Break-even condition between a lidded and a bare-die package

A lid gives heat a larger area on its way to the cooler, and it adds an interface and a layer of metal. The derivation below finds when the first effect outweighs the second. It gives the condition for a lower junction temperature, two quick checks that bracket it, and a formula for the cases between them.

1. Premises and conventions

The die is a square of side s and area A_d = s². The lid is a square slab of side L > s, area A_l = L², thickness t and thermal conductivity k. The die sits centrally under the lid. The area ratio is a = A_d/A_l, so 0 < a < 1.

All resistances written with a small r are per unit area: temperature drop divided by heat flux.

• The state is steady, and all the power P leaves through the upper side of the die.
• The power is uniform over the die, and lateral conduction inside the die is left out. The flux through the die is therefore uniform, q = P/A_d.
• r_d is the resistance from the junction plane to the upper face of the die. It is the same in both packages.
• r_1 is the resistance of the added interface between die and lid.
• r_2 is the resistance from the cooled face to the coolant, that is, interface plus sink. It has the same value on a bare die and on a lid. The coolant temperature T_c is uniform, and the sink itself spreads no heat sideways.
• The sides of the lid and its lower face outside the die are adiabatic.
• The upper face of the lid is isothermal at T_u. In the model, a sheet of zero thickness and unlimited lateral conductance lies on that face.
• The junction temperature is the highest temperature in the junction plane.

2. The two junction temperatures

In the bare-die package the flux q crosses r_d and r_2 in turn:

T_bare = T_c + q (r_d + r_2).

In the lidded package the power P crosses r_2 over the whole lid area. Since P/A_l = a q,

T_u = T_c + a q r_2.

Let θ = T − T_u be the temperature rise within the lid. The conduction equation is linear, so the highest value of θ on the die footprint is proportional to q. Write it as

θ_max = q σ t/k,

where σ is a dimensionless spreading factor. A column of lid metal standing on the die, with no sideways flow, would have σ = 1. The flux q also crosses r_1 and r_d, which add the same rise at every point of the die. Hence

T_lid = T_c + q (r_d + r_1 + σ t/k + a r_2).

3. The break-even condition

Subtracting the two temperatures removes T_c and r_d:

T_bare − T_lid = q [ r_2 (1 − a) − r_1 − σ t/k ].

As q > 0, the lid lowers the junction temperature if and only if

r_1 + σ t/k < r_2 (1 − a).   (1)

Equality is break-even. The left side is what the lid adds, and the right side is what the larger cooled area saves. What remains is to find σ.

4. Heat flow in the lid

Put the origin at the centre of the lid's lower face, with z pointing up. The rise θ obeys ∇²θ = 0, with θ = 0 at z = t and no flux through the sides. At z = 0 the upward flux −k ∂θ/∂z equals q on the die footprint and 0 outside it.

This problem can be built from one-dimensional diffusion. Let τ be a time-like variable with the dimension of length squared, and define two functions.

• X(x,τ) obeys ∂X/∂τ = ∂²X/∂x² with zero slope at x = ±L/2. It starts as 1 for |x| < s/2 and 0 elsewhere.
• Z(z,τ) obeys ∂Z/∂τ = ∂²Z/∂z² with Z = 0 at z = t. It starts from zero, and a unit pulse enters through the lower face at τ = 0, so that −∂Z/∂z = δ(τ) at z = 0.

Now form

Θ(x,y,z) = ∫₀^∞ X(x,τ) X(y,τ) Z(z,τ) dτ.

The product under the integral obeys the three-dimensional diffusion equation. Therefore ∇²Θ is the integral of its τ-derivative, which is the difference of its values at τ = ∞ and τ = 0. Both vanish for z > 0, so ∇²Θ = 0. The side and top conditions carry over from X and Z. At the lower face the delta function picks out τ = 0:

−∂Θ/∂z = X(x,0) X(y,0),

which is 1 on the footprint and 0 outside. Thus θ = (q/k) Θ meets every condition of the lid problem, whose solution is unique.

5. The hottest point is the centre

On 0 < x < L/2 the slope ∂X/∂x also obeys the diffusion equation. It is zero at both ends, by symmetry at x = 0 and by the no-flux condition at x = L/2. It starts as a negative pulse at x = s/2. By the maximum principle it stays non-positive. So X is largest at x = 0 for every τ, and the same holds in y. Since Z ≥ 0, the largest θ on the lower face lies at the centre, and

σ = (1/t) ∫₀^∞ X(0,τ)² Z(0,τ) dτ.   (2)

6. A useful integral of Z

For γ ≥ 0 define G(z) = ∫₀^∞ exp(−γ²τ) Z(z,τ) dτ. Multiply the equation for Z by exp(−γ²τ) and integrate over τ. For z > 0, Z vanishes at τ = 0 and at τ = ∞, so integration by parts gives

d²G/dz² = γ² G, with −dG/dz = 1 at z = 0 and G = 0 at z = t.

The solution is

G(z) = sinh[γ(t − z)] / [γ cosh(γt)], so G(0) = tanh(γt)/γ.

In the limit γ → 0 this becomes

∫₀^∞ Z(0,τ) dτ = t.

7. Bounds on the spreading factor

For τ > 0 the value X(0,τ) is below its starting value 1, by the maximum principle. It is also above the average of X over the lid width. That average stays at s/L, because no flux leaves at x = ±L/2, and X is not constant while its largest value is at the centre. Hence

s/L < X(0,τ) < 1.

Squaring, inserting in (2) and using the last integral gives, with s²/L² = a,

a < σ < 1.   (3)

Combining (3) with (1) yields two checks that need no field solution.

Sufficient: if r_1 + t/k ≤ r_2 (1 − a), the lid lowers the junction temperature.

Necessary: if the lid lowers the junction temperature, then r_1 + a t/k < r_2 (1 − a).

When the first check fails and the second is met, the value of σ decides. A failed first check alone does not rule out the lid, because it charges the metal as a column without sideways flow.

Two design consequences follow from (1). First, if r_1 ≥ r_2 (1 − a), no choice of lid thickness or conductivity makes the lid pay, since σ t/k is positive. Second, solving the equality for r_2 gives the break-even cooling resistance

r_2* = (r_1 + σ t/k)/(1 − a).   (4)

In this model σ depends on the lid and die dimensions and not on r_2. The lid helps for r_2 > r_2* and harms for r_2 < r_2*. Improving the cooler while keeping r_1 and the lid fixed therefore moves the comparison towards the bare die.

8. Computing the spreading factor

Expand X at the centre in cosines that have zero slope at x = ±L/2:

X(0,τ) = Σ c_m exp[−(2πm/L)²τ], m = 0, 1, 2, …

The starting profile fixes the coefficients:

c_0 = s/L,
c_m = (2/L) ∫ cos(2πmx/L) dx from −s/2 to s/2 = 2 sin(πms/L)/(πm) for m ≥ 1.

Insert this series twice in (2) and integrate each term with the result of section 6:

σ = Σ_m Σ_n c_m c_n tanh(γ_mn t)/(γ_mn t), with γ_mn = (2π/L) √(m² + n²).   (5)

The term m = n = 0 equals a, by the limit γ → 0. The double sum converges absolutely, since its terms with m, n ≥ 1 are bounded by a constant times 1/[mn √(m² + n²)] and those with one zero index by a constant times 1/m² or 1/n². This justifies the term-by-term integration.

9. Illustration: copper lid, silicone grease and microchannel cold plate

Take a model of this stack. Its thermal parameters are assumed, so the results belong to the model.

Dimensions and power:
• die side s = 8 mm, lid side L = 40 mm, lid thickness t = 4 mm
• grease thickness 0.03 mm at each interface
• power P = 64 W, hence q = 100 W/cm²

Assumed parameters:
• lid conductivity k = 400 W/(m K)
• grease conductivity 3 W/(m K), with no further contact resistance
• cold-plate resistance per unit area r_c = 10 mm² K/W

Step 1, resistances. Each grease layer has thickness divided by conductivity, so r_1 = 10 mm² K/W. The cooling path has r_2 = r_1 + r_c = 20 mm² K/W. The metal column has t/k = 10 mm² K/W.

Step 2, the saving. The area ratio is a = 0.0400, so r_2 (1 − a) = 19.2 mm² K/W.

Step 3, the quick checks. The sufficient check compares r_1 + t/k = 20 mm² K/W with the saving and fails. The necessary check compares r_1 + a t/k = 10.4 mm² K/W with the saving and is met. The spreading factor must decide.

Step 4, the spreading factor. Formula (5) with m and n from 0 to 82 gives σ = 0.721. Direct quadrature of (2) agrees with this truncated sum to within a fraction 0.0005. The lid metal then contributes σ t/k = 7.21 mm² K/W.

Step 5, the verdict. The left side of (1) is 17.2 mm² K/W, which is below the saving. The lid lowers the junction temperature. Leaving out the common die contribution q r_d, the rise above the coolant is 20 K for the bare die and 18.0 K with the lid, a gain of 2.0 K.

Step 6, break-even. Equation (4) gives r_2* = 17.9 mm² K/W. With the grease unchanged, this corresponds to a cold-plate resistance of 7.93 mm² K/W. In this model, a cold plate with a resistance below that value makes the bare die the cooler package.

The cold-plate resistance r_c is varied in the plot of the rise above the coolant, again without q r_d, at fixed q = 100 W/cm², r_1 = 10 mm² K/W, t/k = 10 mm² K/W and a = 0.0400. The line for the bare die is the steepest and crosses the line for the lid with the computed σ at break-even. It crosses the lines for the bounds σ = a and σ = 1 at 0.833 and 10.8 mm² K/W, and between these two values the quick checks leave the verdict to σ.

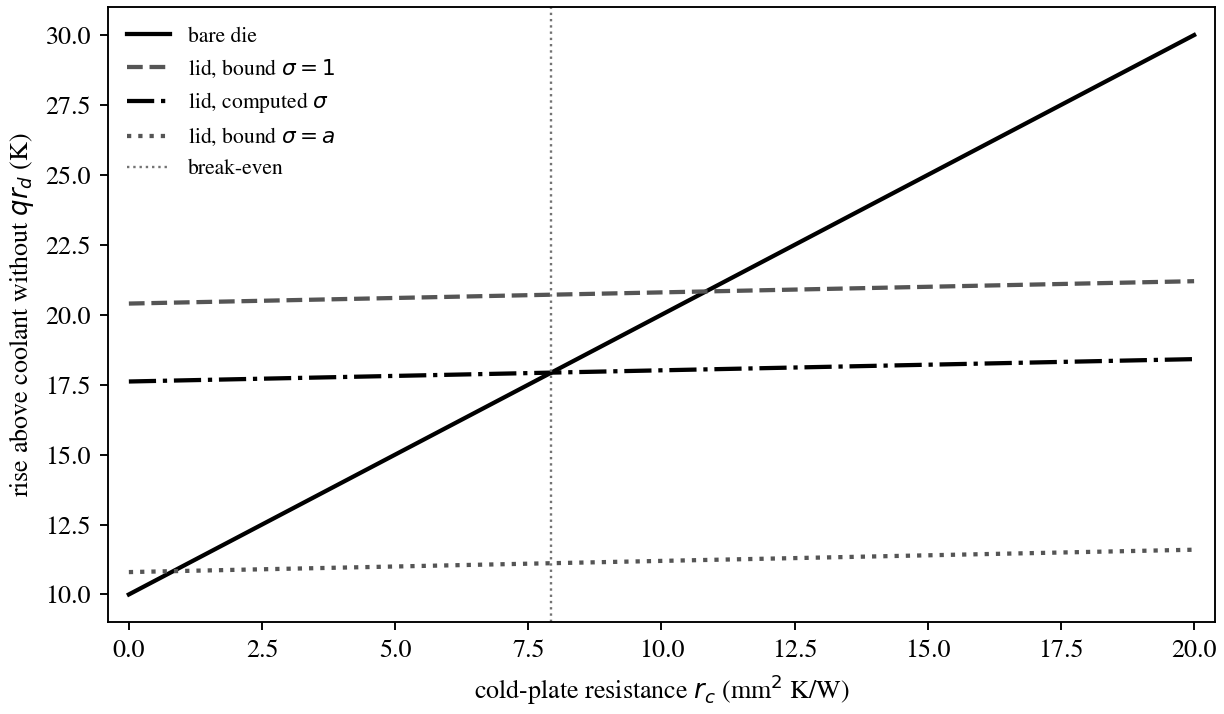

